# Oxygen through a door seal: which change acts early, and which acts late?

**Question.** A flat rubber seal separates oxygen-bearing gas from a pumped chamber. The seal is free of oxygen until, at $t=0$, its outer face meets an oxygen partial pressure $p$. How do the early flux into the chamber, the final flux, the time lag and the time to an alarm respond if I make one of these changes?

- **(a)** Dilute the outer gas, so that $p$ is multiplied by $r=$ 0.5.
- **(b)** Lengthen the permeation path $L$ by the factor $\lambda=$ 1.25.
- **(c)** Raise the diffusivity $D$ by the factor $\delta=$ 1.25 at fixed solubility $S$.
- **(d)** Raise $D$ by the same factor at fixed permeability $P=DS$.

## Model and conventions

I treat a model silicone rubber seal as a slab $0<x<L$ with one-dimensional Fickian diffusion and constant $D$. Henry's law fixes the dissolved concentration at the outer face, $C(0,t)=Sp$. Pumping holds $C(L,t)=0$. The flux $J$ is the amount of oxygen per area and time leaving at $x=L$, positive into the chamber.

My base case has $L=$ 4 mm, $p=$ 21 kPa and an observation time $t_0=$ 600 s. The assumed material parameters are $D=$ 1.5 × 10⁻⁹ m²/s and $S=$ 10⁻⁴ mol/(m³ Pa). All numbers below therefore belong to this model.

## The result I need

With $\kappa=\sqrt{s/D}$, the Laplace transform of the diffusion equation is $D\bar C''=s\bar C$. The two face conditions give

$$\bar C=\frac{Sp}{s}\,\frac{\sinh[\kappa(L-x)]}{\sinh(\kappa L)},\qquad
\bar J=-D\bar C'(L)=Sp\sqrt{\frac{D}{s}}\,\frac{1}{\sinh(\kappa L)} .$$

I expand $1/\sinh(\kappa L)=2\sum_{m\ge0}e^{-(2m+1)\kappa L}$ and invert each term:

$$J(t)=2Sp\sqrt{\frac{D}{\pi t}}\sum_{m=0}^{\infty}\exp\!\left[-\frac{(2m+1)^2L^2}{4Dt}\right].$$

As $t\to0$, the $m=0$ term leads:

$$J_{\rm early}=2Sp\sqrt{\frac{D}{\pi t}}\;e^{-L^2/(4Dt)} .$$

Inverting $\bar J$ through its poles instead gives the same flux as

$$J(t)=J_\infty\,g(\tau),\quad J_\infty=\frac{DSp}{L},\quad \tau=\frac{Dt}{L^2},\quad
g=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}.$$

So $J\to J_\infty$ at late times. Integrating this series from 0 to $t$ and using $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$, I find that the integrated flow approaches the line $J_\infty(t-t_{\rm lag})$, with

$$t_{\rm lag}=\frac{L^2}{6D}.$$

One more property is needed for the alarm. Jacobi's triple product turns the series into

$$g=\prod_{n=1}^{\infty}(1-q^{2n})(1-q^{2n-1})^2,\qquad q=e^{-\pi^2\tau}.$$

Every factor rises with $\tau$, so $g$ climbs steadily from 0 to 1. A chosen alarm flux below $J_\infty$ is crossed once. I set it to the fraction $f=$ 0.01 of the base-case $J_\infty$ and keep that absolute flux fixed through all four changes.

## Reasoning before numbers

**(a) Dilution.** $J$ is proportional to $p$ at every time, so early and final flux fall by the same factor $r$. The lag contains no $p$ and stays put. The alarm nevertheless comes later, because a lowered curve reaches a fixed flux later.

**(b) Longer path.** Every term of the first series falls as $L$ grows, so the flux is lower at every time and the alarm is later. The final flux falls as $1/L$, and the lag grows as $L^2$. The early flux carries $L^2$ in an exponent, so I expect its response to be much the strongest.

**(c) Faster diffusion, fixed $S$.** Both $J_\infty$ and $\tau$ rise. The flux is higher at every time, the lag is shorter and the alarm is earlier.

**(d) Faster diffusion, fixed $P$.** $J_\infty=Pp/L$ does not move, but $\tau$ rises at each $t$. The early flux goes up, while the lag and the alarm time both shrink by $1/\delta$. A final-flux measurement would not reveal this change.

The logarithmic slopes of the early formula put a size on this:

$$\frac{\partial\ln J_{\rm early}}{\partial\ln p}=1,\qquad
\frac{\partial\ln J_{\rm early}}{\partial\ln L}=-\frac{1}{2\tau},\qquad
\left.\frac{\partial\ln J_{\rm early}}{\partial\ln D}\right|_S=\frac12+\frac{1}{4\tau}.$$

At $t_0$ I have $\tau=$ 0.0563, so the slopes for $L$ and $D$ are −8.89 and 4.94. The corresponding slopes of $J_\infty$ are $-1$ and $1$.

## Calculation

The base case gives

- $J(t_0)=$ 4.40 × 10⁻⁸ mol/(m² s),
- $J_\infty=$ 7.87 × 10⁻⁷ mol/(m² s),
- $t_{\rm lag}=$ 1780 s,
- alarm time $t_{\rm a}=$ 420 s.

The alarm precedes the lag: $t_{\rm lag}$ is an intercept of the late-time line, not the moment of first arrival.

For finite changes I take ratios of the early formula at fixed $t_0$, with $\tau$ at its base value:

$$R_b=e^{-(\lambda^2-1)/(4\tau)},\qquad
R_c=\sqrt{\delta}\;e^{(1-1/\delta)/(4\tau)},\qquad
R_d=\frac{R_c}{\delta}.$$

The last one follows because fixed $P$ lowers $S$ by $1/\delta$. The $m=1$ term relative to the $m=0$ term is $e^{-2/\tau}$. At the largest $\tau$ used here, $\delta\tau$, this is 4.4 × 10⁻¹³, so the early formula serves for all four cases at $t_0$.

For the alarm I solve $J_\infty' g(\tau')=fJ_\infty$, where primes mark changed values, and convert with $t_{\rm a}'=\tau'L'^2/D'$.

Each entry is the changed value divided by the base value:

| Change | $J(t_0)$ | $J_\infty$ | $t_{\rm lag}$ | $t_{\rm a}$ |
|---|---:|---:|---:|---:|
| (a) $p\to rp$ | 0.5 | 0.5 | 1 | 1.14 |
| (b) $L\to\lambda L$ | 0.0821 | 0.800 | 1.56 | 1.62 |
| (c) $D\to\delta D$, fixed $S$ | 2.72 | 1.25 | 0.800 | 0.771 |
| (d) $D\to\delta D$, fixed $P$ | 2.18 | 1 | 0.800 | 0.800 |

All signs match the reasoning. In (b), the finite drop is stronger than the slope alone suggests: extending the slope as a power law would give $\lambda^{-1/(2\tau)}=$ 0.138, but $\lambda^2-1>2\ln\lambda$ for $\lambda>1$, which makes $R_b$ smaller.

## Dilute or thicken?

The table reverses the ranking of (a) and (b) between early and late times. At $t_0$ the longer path gives the lower flux; at the plateau dilution does. Equating the two early formulas,

$$e^{-(\lambda^2-1)L^2/(4Dt_\times)}=r
\quad\Longrightarrow\quad
t_\times=\frac{(\lambda^2-1)L^2}{4D\ln(1/r)} .$$

This gives $t_\times=$ 2164 s, and solving with the full series gives 2164 s. If only the flux up to $t_0$ matters, I would choose the longer path. For a lasting exposure judged by its final flux, I would choose the dilution.

Equating the fluxes of (a) and (b) locates the crossing at the marked time $t_\times$: before it the longer path gives the lower flux, after it dilution does. The figure shows the full-series flux after each change, divided by the base-case flux at the same time, for base values $L=$ 4 mm and $D=$ 1.5 × 10⁻⁹ m²/s, with $r=$ 0.5, $\lambda=$ 1.25 and $\delta=$ 1.25. Dilution acts equally at all times, whereas the other three changes act most strongly early on, and the curve for (d) returns to 1 at late times.

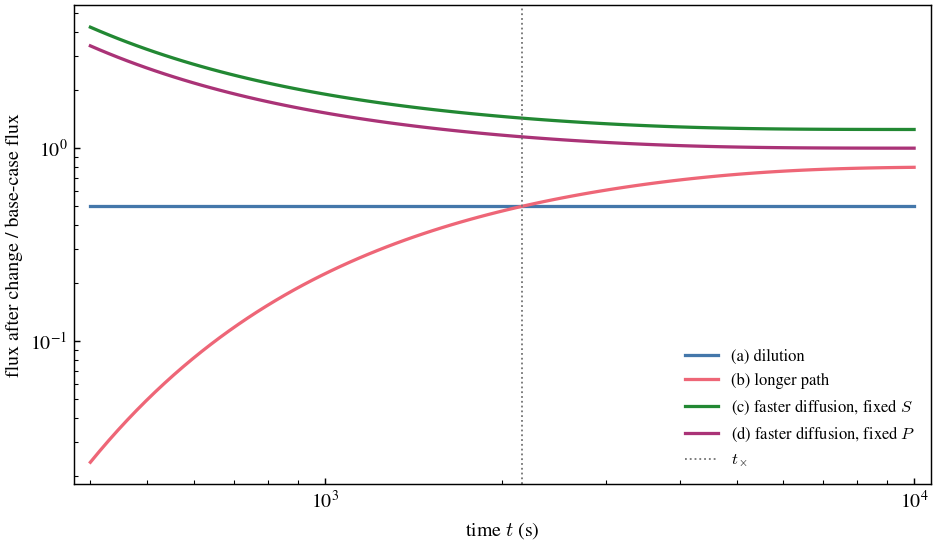

